# Bond breaking from the top of a truncated vibrational ladder

## 1. Model, convention, result

**Levels.** A harmonic bond has levels $n=0,1,\dots,N$ with $N\ge 1$. Level $n$ lies $n\hbar\omega$ above the ground level.

**Transitions.** All rates are constant in time, and $P_u$, $P_d$, $G$ are positive.

- Up, $n\to n+1$: rate $(n+1)P_u$, for $0\le n\le N-1$.
- Down, $n\to n-1$: rate $nP_d$, for $1\le n\le N$.
- Escape, $N\to$ broken: rate $G$. A broken bond does not return.

**Populations.** Let $p_n(t)$ be the probability that the bond is intact and in level $n$. The net flow from $n$ to $n+1$ is

$$J_n=(n+1)\left(P_u p_n-P_d p_{n+1}\right),\qquad 0\le n\le N-1. \tag{1}$$

The master equation reads

$$\dot p_0=-J_0,\qquad \dot p_n=J_{n-1}-J_n\ (0<n<N),\qquad \dot p_N=J_{N-1}-Gp_N. \tag{2}$$

**What "stationary" means.** The total population decays, so the shape of the distribution is what can be stationary:

$$p_n(t)=q_n e^{-kt},\qquad q_n>0,\qquad \sum_{n=0}^{N}q_n=1. \tag{3}$$

The levels are finite in number and connected in both directions. The Perron–Frobenius theorem then gives one such positive shape, and the distribution among intact bonds tends to it from any start. The number $k$ is the breaking rate per intact bond.

Adding all equations in (2) cancels the internal flows and leaves

$$k=Gq_N. \tag{4}$$

**Slow escape.** $R$ denotes the leading term of $k$ as $G\to0$ at fixed $P_u$, $P_d$ and $N$.

**Result.** With $r=P_u/P_d$,

$$\boxed{R=G\,\frac{r^N(1-r)}{1-r^{N+1}}}\qquad (r\ne1),\qquad R=\frac{G}{N+1}\quad(r=1). \tag{5}$$

## 2. First derivation: flow balance of the populations

**Step 1: flow through a cut.** Add the equations in (2) for levels $0$ to $n$, with $n<N$. The flows inside the block cancel:

$$\frac{d}{dt}\sum_{m=0}^{n}p_m=-J_n.$$

Insert the shape (3) and write $Q_n=\sum_{m=0}^{n}q_m$:

$$(n+1)\left(P_uq_n-P_dq_{n+1}\right)=kQ_n. \tag{6}$$

**Step 2: recursion.** Solve (6) for the upper population:

$$q_{n+1}=r\,q_n-\frac{kQ_n}{(n+1)P_d}. \tag{7}$$

**Step 3: bound on the last term.** From (4) and $q_N\le1$ follows $k\le G$. Also $Q_n\le1$. Hence

$$0\le\frac{kQ_n}{(n+1)P_d}\le\frac{G}{(n+1)P_d}.$$

The term vanishes as $G\to0$.

**Step 4: iterate.** Recursion (7) is applied at most $N$ times, and $N$ is fixed. The corrections therefore add up to a term of order $G$:

$$q_n=r^nq_0+O(G).$$

**Step 5: normalise.** The sum over all levels is one, so

$$q_0\sum_{n=0}^{N}r^n=1+O(G),\qquad \sum_{n=0}^{N}r^n=\frac{1-r^{N+1}}{1-r}\quad(r\ne1).$$

**Step 6: rate.** The top population tends to

$$q_N\to\pi_N=\frac{r^N}{\sum_{n=0}^{N}r^n}=\frac{r^N(1-r)}{1-r^{N+1}}.$$

By (4), $k/G\to\pi_N$, so $R=G\pi_N$. This is (5). For $r=1$ the sum has $N+1$ equal terms, which gives $R=G/(N+1)$.

## 3. Second derivation: mean remaining life

This route follows one bond forward from a known level and does not solve for the populations.

**Step 1: equations for the mean life.** Let $\tau_n$ be the mean time until breaking for a bond that is now in level $n$. It is finite, because the chain is finite and escape can be reached from each level. During a short time $dt$ the remaining life falls by $dt$ on average, while jumps change the level. Balance gives, for $0\le n<N$,

$$(n+1)P_u(\tau_{n+1}-\tau_n)+nP_d(\tau_{n-1}-\tau_n)=-1, \tag{8}$$

and for the top level, where escape leads to zero remaining life,

$$NP_d(\tau_{N-1}-\tau_N)-G\tau_N=-1. \tag{9}$$

At $n=0$ the second term of (8) is absent.

**Step 2: scaled differences.** Define, for $0\le n\le N-1$,

$$e_n=(n+1)P_u(\tau_n-\tau_{n+1}).$$

Then $nP_d(\tau_{n-1}-\tau_n)=e_{n-1}P_d/P_u=e_{n-1}/r$. Equation (8) becomes

$$e_0=1,\qquad e_n=1+\frac{e_{n-1}}{r}. \tag{10}$$

Its solution is a geometric sum:

$$e_n=\sum_{j=0}^{n}r^{-j}. \tag{11}$$

**Step 3: life from the top level.** Extend (11) to $n=N$. Equation (9) gives

$$G\tau_N=1+\frac{e_{N-1}}{r}=e_N,$$

and therefore

$$\frac1{\tau_N}=\frac{G}{e_N}=\frac{G\,r^N}{\sum_{j=0}^{N}r^j}=G\,\frac{r^N(1-r)}{1-r^{N+1}}. \tag{12}$$

No small-$G$ step has been used in (12).

**Step 4: life from the ground level.** Sum the differences $\tau_n-\tau_{n+1}$ from $0$ to $N-1$:

$$\tau_0=\tau_N+t_c,\qquad t_c=\frac1{P_u}\sum_{n=0}^{N-1}\frac{e_n}{n+1}. \tag{13}$$

The climbing term $t_c$ does not contain $G$.

**Step 5: bracket for $k$.** A bond drawn from the shape $q_n$ survives to time $t$ with probability $e^{-kt}$, by (3). Its mean life is $1/k$. The same mean is the average of $\tau_n$ over the starting level:

$$\frac1k=\sum_{n=0}^{N}q_n\tau_n.$$

All $e_n$ are positive, so $\tau_n$ falls as $n$ rises. All $q_n$ are positive too, so

$$\tau_N<\frac1k<\tau_0.$$

With $\varepsilon=t_c/\tau_N$ this is

$$\frac{1}{\tau_N(1+\varepsilon)}<k<\frac1{\tau_N},\qquad \varepsilon=\frac{G}{P_u\,e_N}\sum_{n=0}^{N-1}\frac{e_n}{n+1}. \tag{14}$$

**Step 6: slow escape.** $\varepsilon$ is proportional to $G$. As $G\to0$ the two bounds in (14) merge, so $k\tau_N\to1$. Hence $R=1/\tau_N$, and (12) is the result (5).

**A sufficient condition.** Let $r<1$. From (10), $e_{n+1}>e_n/r$, so $e_n/e_N<r^{N-n}$ for $n<N$. With $1/(n+1)\le1$,

$$\varepsilon<\frac{G}{P_u}\sum_{m=1}^{N}r^m<\frac{G}{P_u}\frac{r}{1-r}=\frac{G}{P_d-P_u}. \tag{15}$$

Escape is slow enough for (5) when $G\ll P_d-P_u$.

## 4. What each route assumes

**Shared premises.**

- Jumps depend on the present level alone, with constant rates.
- Escape starts from level $N$ and is irreversible.
- Neighbouring levels are connected both ways, which secures the shape (3).
- The ratio of the upward to the downward rate is the same $r$ for each neighbouring pair.

**First route.** It uses the populations and the identity $k=Gq_N$. It takes $G\to0$ inside the recursion, at fixed $N$, $P_u$ and $P_d$. It needs no mean life.

**Second route.** It uses finite mean lives and their differences. The identity $1/\tau_N=G/e_N$ holds for each $G>0$. Small $G$ enters when $1/\tau_N$ is identified with $k$. From the populations it takes positivity, normalisation and exponential decay, but not the geometric form.

**Role of the harmonic weights.** Replace the factor $n+1$ by any positive $c_n$ in both rates between $n$ and $n+1$. Equations (10) to (12) keep their form, so $R$ is unchanged. The weights enter $t_c$, and with it the size of $\varepsilon$.

## 5. Model of a Si–H bending mode under carrier drive

**Ladder.** Take an assumed quantum $\hbar\omega=$ 0.08 eV and an assumed barrier $E_B=$ 1.5 eV, measured from the ground level. Let $N$ be the highest level not above the barrier:

$$N=\left\lfloor\frac{E_B}{\hbar\omega}\right\rfloor .$$

This gives $N=$ 18. The top level lies at 1.44 eV.

**Rates.** The model couples the mode to a phonon bath at temperature $T$ and to carriers that drive it up and down with equal strength $S$:

$$P_u=w\,n_B+S,\qquad P_d=w(n_B+1)+S,\qquad n_B=\frac1{e^{\hbar\omega/k_BT}-1}. \tag{16}$$

The assumed parameters are $w=$ 10¹¹ s$^{-1}$, $S=$ 10¹⁰ s$^{-1}$ and $G=$ 10⁹ s$^{-1}$. The temperature is 300 K.

**Evaluation.**

- Bath occupation: $n_B=$ 0.0474.
- Upward rate: $P_u=$ 1.47 × 10¹⁰ s$^{-1}$.
- Downward rate: $P_d=$ 1.15 × 10¹¹ s$^{-1}$.
- Ratio: $r=$ 0.128.
- Breaking rate: $R=$ 7.95 × 10⁻⁸ s$^{-1}$.
- Mean life: $1/R=$ 1.26 × 10⁷ s.

**Is escape slow?** From (16), $P_d-P_u=w$. Condition (15) becomes $\varepsilon<G/w$, with $G/w=$ 0.0100. The full sum in (14) gives $\varepsilon=$ 5.60 × 10⁻⁴. Thus $k$ lies below $R$ by a relative amount smaller than $\varepsilon$.

**Change of drive.** $G$, $w$ and $T$ stay fixed. The bound $\varepsilon<G/w$ covers each row, since it does not contain $S$.

| $S$ (s$^{-1}$) | $r$ | $R$ (s$^{-1}$) | $1/R$ (s) |
|---|---|---|---|
| 0 | 0.0453 | 6.15 × 10⁻¹⁶ | 1.63 × 10¹⁵ |
| 5.00 × 10⁹ | 0.0888 | 1.07 × 10⁻¹⁰ | 9.32 × 10⁹ |
| 10¹⁰ | 0.128 | 7.95 × 10⁻⁸ | 1.26 × 10⁷ |
| 2.00 × 10¹⁰ | 0.198 | 1.81 × 10⁻⁴ | 5520 |

These rates belong to the model with its assumed parameters.

The plot below shows $R$ from (5) against the drive strength $S$ at three temperatures, with $\hbar\omega=$ 0.08 eV, $N=$ 18, $w=$ 10¹¹ s$^{-1}$ and $G=$ 10⁹ s$^{-1}$ held fixed. At weak drive each curve levels off at its thermal value, which is higher for a warmer bath. At strong drive the curves merge and approach $G/(N+1)$, the value for $r=1$.

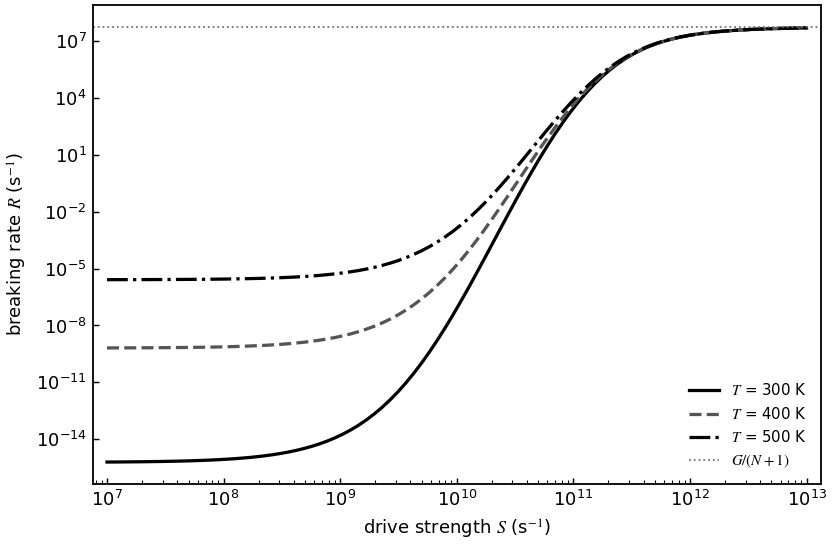

**Local exponent.** Write $R=Gr^N/Z$ with $Z=\sum_{n=0}^{N}r^n$. Since $d\ln Z/d\ln r=\langle n\rangle$, the mean level for the weights $r^n/Z$,

$$\frac{d\ln R}{d\ln r}=N-\langle n\rangle,\qquad \langle n\rangle=\frac{r}{1-r}-\frac{(N+1)r^{N+1}}{1-r^{N+1}}. \tag{17}$$

From (16), both $P_u$ and $P_d$ grow by $dS$, so

$$\frac{d\ln r}{d\ln S}=\frac{S}{P_u}-\frac{S}{P_d}=\frac{Sw}{P_uP_d}.$$

The product is the local power of the drive:

$$m=\frac{d\ln R}{d\ln S}=(N-\langle n\rangle)\frac{Sw}{P_uP_d}. \tag{18}$$

At the reference drive $m=$ 10.6. Since $S\le P_u$ and $w<P_d$, the exponent stays below $N$. If $S$ is proportional to the carrier current, $m$ is also the local current exponent.

**Projected time.** Take independent, identical bonds that start in the shape $q_n$. A fraction $f$ is broken at

$$t_f=-\frac{\ln(1-f)}{k}.$$

Replacing $k$ by $R$ gives 1.33 × 10⁶ s for $f=$ 10 %. By (14), the model's $t_f$ lies between this value and $1+\varepsilon$ times it.

## 6. Problems with solutions

**Problem 1.** Take $N=3$, $r=1/2$ and $G/P_d=$ 0.1. Bracket $k/P_d$ and compare with the lowest eigenvalue.

*Solution.* Recursion (10) gives $e_0,\dots,e_3=1,3,7,15$. Then $P_d\tau_3=15P_d/G=$ 150. With $P_u=P_d/2$,

$$P_dt_c=2\left(1+\frac32+\frac73\right)=\frac{29}{3}.$$

So $k/P_d$ lies between 0.006263 and 0.006667. For the eigenvalue, write (2) as $\dot p=-Kp$ and rescale $p_n$ by $r^{-n/2}$. This makes $K$ symmetric without changing its eigenvalues. In units of $P_d$, its diagonal is $1/2,\ 2,\ 7/2,\ 3+G/P_d$, and its neighbouring off-diagonal elements are $-(n+1)/\sqrt2$ for $n=0,1,2$. The lowest eigenvalue is $k/P_d=$ 0.006334, inside the bracket.

**Problem 2.** The barrier drops by one quantum, while $G$, $P_u$ and $P_d$ stay fixed. By what factor does $R$ change in the model of Section 5?

*Solution.* $N$ becomes $N-1$. From (5),

$$\frac{R_{N-1}}{R_N}=\frac{1}{r}\,\frac{1-r^{N+1}}{1-r^{N}}.$$

At the reference drive the factor is 7.78.

**Problem 3.** Find the activation energy of $R$ without carrier drive, at fixed $G$.

*Solution.* For $S=0$, (16) gives $r=n_B/(n_B+1)=e^{-\hbar\omega/k_BT}$. Hence $\ln r=-\hbar\omega/k_BT$, and (17) gives

$$E_a=-\frac{d\ln R}{d(1/k_BT)}=(N-\langle n\rangle)\hbar\omega.$$

At 300 K this is 1.44 eV. It lies below the top-level energy $N\hbar\omega$ because $\langle n\rangle>0$.